Dear colleague,

The number of acid molecules that an EUV exposure leaves in a small volume of resist fluctuates because both the absorbed photons and the photoacid generators are discrete. Let the volume hold on average $G$ generators and absorb on average $N$ photons, and let the mean converted fraction at dose $D$ be $h=1-e^{-CD}$, with $C$ the exposure rate constant. For small dose noise the relative variance of the acid count is then

$$R\simeq\frac{1}{Gh}+\frac{1}{N}\left[\frac{(1-h)\ln(1-h)}{h}\right]^2 . \tag{1}$$

I will first derive a closed form that holds for any $N$, and then obtain (1) from it, together with a bound that says what "small" means.

## Premises and conventions

Take a volume element of resist, a voxel, with entrance area $S$. The dose $D$ is the mean incident energy per unit area at that face, and the photon energy at wavelength $\lambda$ is $E_\gamma=2\pi\hbar c/\lambda$. Angle brackets denote averages over many identically prepared voxels exposed at the same $D$. For the acid count $A$, the relative variance is $R=\mathrm{Var}(A)/\langle A\rangle^2$. The model has four premises.

1. **Generators.** The number $M$ of generators in the voxel is Poisson distributed with mean $G$. A converted generator yields one acid molecule. Acids are counted at the end of the exposure, and none has been lost or has moved to another voxel.
2. **Photons.** The number of incident photons is Poisson distributed with mean $DS/E_\gamma$ and is independent of $M$.
3. **Absorption.** Each incident photon is absorbed in the voxel independently, with a probability $\eta$ that depends neither on $M$ nor on how many generators have been converted.
4. **Conversion.** Each absorbed photon converts each still unconverted generator in the voxel with the same probability $q$, where $0<q<1$. These trials are independent for all pairs of a photon and a generator. Photons absorbed outside the voxel convert nothing inside it.

The constant $q$ stands for the whole chain from absorption through secondary electrons to acid release, so one photon may convert several generators. The first photon absorbed makes on average

$$Y=Gq$$

acids, and I call $Y$ the initial yield.

## Step 1: random selection from a Poisson number

If $K$ is Poisson distributed with mean $\kappa$, its generating function is

$$\langle z^K\rangle=\sum_{k=0}^{\infty}e^{-\kappa}\frac{(\kappa z)^k}{k!}=e^{\kappa(z-1)} . \tag{2}$$

Differentiating once and twice at $z=1$ gives $\langle K\rangle=\kappa$ and $\langle K(K-1)\rangle=\kappa^2$. Hence $\langle K^2\rangle=\kappa+\kappa^2$, and the variance equals the mean.

Now keep each of the $K$ objects independently with probability $p$, and call the number kept $K'$. At fixed $K$, each object contributes a factor $1-p+pz$ to the generating function of $K'$. Averaging over $K$ with (2),

$$\langle z^{K'}\rangle=\langle(1-p+pz)^K\rangle=e^{\kappa p(z-1)} . \tag{3}$$

A generating function determines its distribution, so $K'$ is Poisson distributed with mean $\kappa p$.

Applied to premises 2 and 3, this shows that the number $n$ of absorbed photons is Poisson distributed, independently of $M$, with mean

$$N=\frac{\eta DS}{E_\gamma} . \tag{4}$$

The local dose $Dn/N$ therefore has mean $D$ and relative variance $1/N$. This is the dose noise meant in (1).

## Step 2: the acid count at a fixed photon number

Hold $n$ fixed. By premise 4, a generator survives all $n$ photons with probability $(1-q)^n$, so it is converted with probability

$$p_n=1-(1-q)^n .$$

At fixed $n$, different generators are converted independently. Their number is still Poisson distributed with mean $G$, because $M$ is independent of $n$. Equation (3) thus applies a second time: at fixed $n$, the acid count is Poisson distributed with mean $Gp_n$. Its conditional moments are

$$\langle A\rangle_n=Gp_n,\qquad \langle A^2\rangle_n=Gp_n+G^2p_n^2 . \tag{5}$$

These moments already contain both the scatter in the number of generators and the chance involved in converting each one.

## Step 3: averaging over the photon number

Setting $z=1-q$ in (2) gives $\langle(1-q)^n\rangle=e^{-Nq}$. The mean conversion is therefore

$$h\equiv\langle p_n\rangle=1-e^{-x},\qquad x\equiv Nq=CD,\qquad C=\frac{q\eta S}{E_\gamma}, \tag{6}$$

where the expression for $C$ follows from (4). The exponential conversion law is thus a consequence of the premises, and $C$ is the constant you would obtain by fitting the mean acid count $\langle A\rangle=Gh$ against dose.

For the second moment, set $z=(1-q)^2$ in (2). Since $(1-q)^2-1=-2q+q^2$,

$$\langle(1-q)^{2n}\rangle=e^{-2Nq+Nq^2} .$$

The variance $v$ of $p_n$ equals that of $(1-q)^n$. Subtracting the squared mean $e^{-2Nq}=(1-h)^2$ gives

$$v=(1-h)^2\left(e^{y}-1\right),\qquad y\equiv Nq^2=\frac{x^2}{N} . \tag{7}$$

Next average (5) over $n$, using $\langle p_n^2\rangle=h^2+v$:

$$\langle A^2\rangle=Gh+G^2(h^2+v) .$$

Subtracting $\langle A\rangle^2=G^2h^2$ leaves $\mathrm{Var}(A)=Gh+G^2v$. Dividing by $G^2h^2$ and inserting (7), we have

$$R=\frac{1}{Gh}+\left(\frac{1-h}{h}\right)^2\left(e^{x^2/N}-1\right) . \tag{8}$$

No expansion has been made, so (8) holds under the four premises for any positive $G$ and $N$. I call its first part the generator term and its second the photon term. At fixed $N$ and $h$, the photon term does not decrease with $G$: all generators in the voxel share the same $n$, and adding more of them does not average out its fluctuation.

## Step 4: small dose noise

The quantity $y=x^2/N$ is the variance of the local exposure $xn/N$. Because $e^y-1=\int_0^y e^t\,dt$, and the integrand lies between $1$ and $e^y$,

$$y\le e^y-1\le y\,e^y .$$

Using $x=-\ln(1-h)$ from (6), define the positive factor

$$f=\frac{(1-h)\,x}{h}=-\frac{(1-h)\ln(1-h)}{h}=\frac{x}{e^x-1} . \tag{9}$$

Multiplying the inequality by $[(1-h)/h]^2$ and adding the generator term turns (8) into

$$\frac{1}{Gh}+\frac{f^2}{N}\;\le\;R\;\le\;\frac{1}{Gh}+\frac{f^2}{N}\,e^{y} . \tag{10}$$

The left side is the right side of (1). It falls short of $R$ by at most a fraction $e^y-1$ of its own photon term. Equation (1) is therefore established under the four premises and the condition

$$\frac{[\ln(1-h)]^2}{N}\ll1 ,$$

with no requirement that $G$ be large.

The factor $f$ is the logarithmic slope of the exposure curve. Since $x$ is proportional to $D$,

$$\frac{d\ln h}{d\ln D}=\frac{x\,e^{-x}}{1-e^{-x}}=f . \tag{11}$$

The photon term in (1) is thus the relative variance $1/N$ of the local dose, multiplied by the square of the slope that converts a relative dose change into a relative acid change.

## What follows for a dose series

In a dose series on one resist, $G$ and $q$ stay fixed while $x$ and $N=x/q$ grow together.

**Saturation suppresses the photon term.** The series $1/f=\sum_{k\ge0}x^k/(k+1)!$ has positive coefficients, so $f$ falls steadily from 1 at zero dose to 0 at full conversion. The photon term of (1), which can be written $qf/(e^x-1)$, falls as well. The generator term also falls, but it stays above $1/G$. In the closed form (8) the photon term is $(e^{qx}-1)/(e^x-1)^2$, which tends to zero at large $x$ because $q<1$. Hence $R$ exceeds $1/G$ at every dose and approaches that floor as the dose grows.

**The floor comes from the scatter in the number of generators.** To see this, replace premise 1 by a fixed whole number $M=G$. At fixed $n$ the acid count is then binomial, with $\langle A^2\rangle_n=Gp_n+G(G-1)p_n^2$. Averaging as in Step 3 gives $\mathrm{Var}(A)=Gh(1-h)+G(G-1)v$, or

$$R_{\mathrm{fixed}}=\frac{1-h}{Gh}+\left(1-\frac1G\right)\frac{v}{h^2} , \tag{12}$$

which tends to zero at full conversion. In the decomposition

$$\frac{1}{Gh}=\frac1G+\frac{1-h}{Gh} ,$$

the first part is therefore due to the random loading of generators, and the second to their random conversion.

**The two terms of (1) cross at most once.** With (9) and $x/N=q$, their ratio is

$$\frac{f^2/N}{1/(Gh)}=Yf\,(1-h) . \tag{13}$$

It falls steadily from $Y$ to zero. For $Y\le1$ the generator term is the larger at every dose. For $Y>1$ the photon term is the larger below the one dose at which $Yf(1-h)=1$, and the smaller above it.

**Less acid noise need not mean better dose discrimination.** Define $\varepsilon$ as the relative change of dose that, to first order, shifts the mean acid count by one standard deviation. By (11), $\varepsilon=\sqrt R/f$, and (1) gives

$$\varepsilon^2\simeq\frac1N+\frac{1}{Ghf^2}=\frac1G\left[\frac Yx+\frac{e^x(e^x-1)}{x^2}\right] . \tag{14}$$

The photon contribution is back at $1/N$, because saturation reduces the response to an intended dose change by the same factor as the response to a random one. The second term in the bracket equals $\sum_{k\ge1}(2^k-1)x^{k-2}/k!$. Every term of this series is convex for $x>0$, and $Y/x$ is strictly convex. The bracket also diverges both as $x\to0$ and as $x\to\infty$, so it has a single minimum. Beyond that minimum, more dose lowers the relative acid noise (1) but raises the dose-equivalent noise (14).

## Numerical illustration

Take a cubic voxel of side $\ell$ = 10 nm, exposed at $\lambda$ = 13.5 nm to a near-saturated conversion $h$ = 0.8. For a model resist I assume an absorption coefficient $\mu$ = 0.005 nm⁻¹, a generator density of 0.2 nm⁻³ and a rate constant $C$ = 0.04 cm²/mJ. All the values below belong to this model.

The voxel contains on average $G$ = 200 generators and, after exposure, 160 acids. The chosen conversion requires $x$ = 1.61, which is a dose of 40.2 mJ/cm². The photon energy is 91.8 eV, and the Beer–Lambert law gives an absorption probability $\eta=1-e^{-\mu\ell}$ of 4.88%. With $S=\ell^2$, equation (4) gives $N$ = 133. It follows that $q$ = 0.0121 and that the initial yield is $Y$ = 2.41.

The expansion parameter is $y$ = 0.0194, so the condition for small dose noise is met. The slope is $f$ = 0.402, and saturation multiplies the relative dose variance $1/N$ by $f^2$ = 0.162. The contributions to (1) are:

| Source | Term | Relative variance | Share |
|---|---|---|---|
| Random loading | $1/G$ | 0.00500 | 67.0% |
| Random conversion | $(1-h)/(Gh)$ | 0.00125 | 16.7% |
| Photon number | $f^2/N$ | 0.00121 | 16.3% |

Their sum is $R\simeq$ 0.007464, a relative standard deviation of 8.64% in the acid count. The closed form (8) gives 0.007476, which is higher by 0.16%.

The two terms of (1) are equal at a conversion of 0.44, and at our working point the photon term has fallen to 0.194 times the generator term. Unlimited dose would bring the relative standard deviation down to the floor $1/\sqrt G$, here 7.07%. Removing the scatter in loading at the present dose would, by (12), bring it lower, to 4.97%.

The dose-equivalent noise (14) at the working point is 21.5%, of which photons alone would give 8.66%. Its minimum, 18.8%, lies at the lower conversion 0.62, where the relative standard deviation of the acid count is 11.1%. Exposing this model resist on to $h$ = 0.8 therefore makes the acid count more uniform in relative terms, but makes it a less precise measure of the dose.

The conversion $h$ runs through a whole dose series in the figure, which shows $\sqrt R$, the square roots of the two terms of (1), and $\varepsilon$ at fixed $G$ = 200 and $Y$ = 2.41. The photon contribution drops below the generator contribution at $h$ = 0.44, and the acid noise falls steadily toward the floor of 7.07%. The dose-equivalent noise instead passes through its minimum at $h$ = 0.62 and rises steeply as the resist saturates.

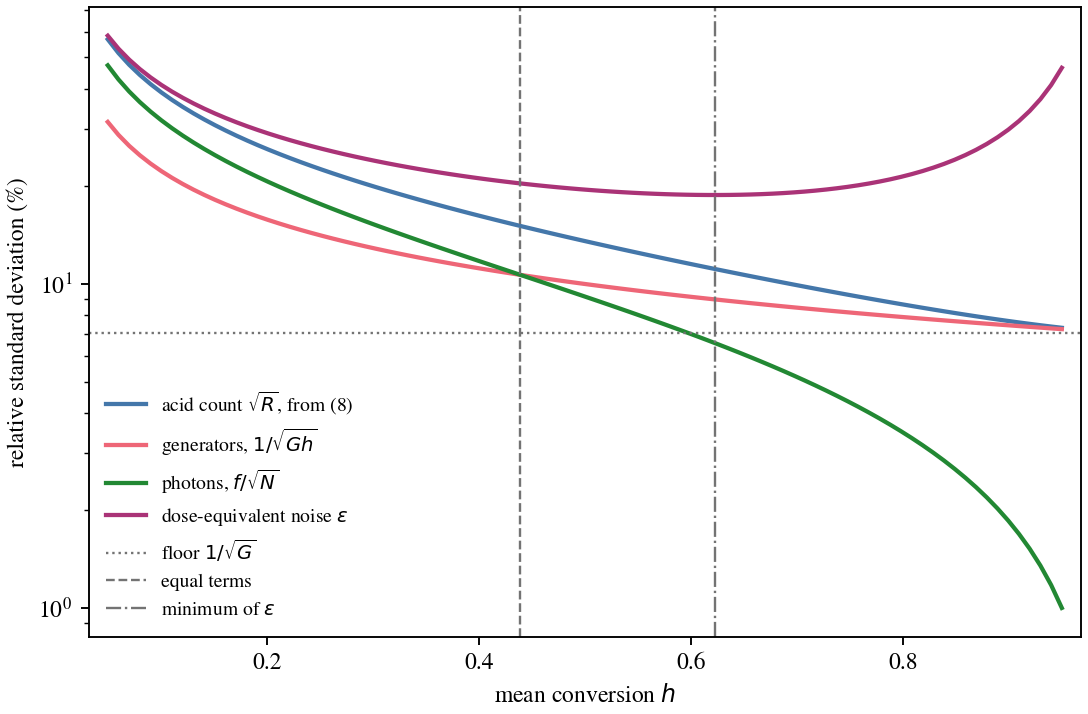

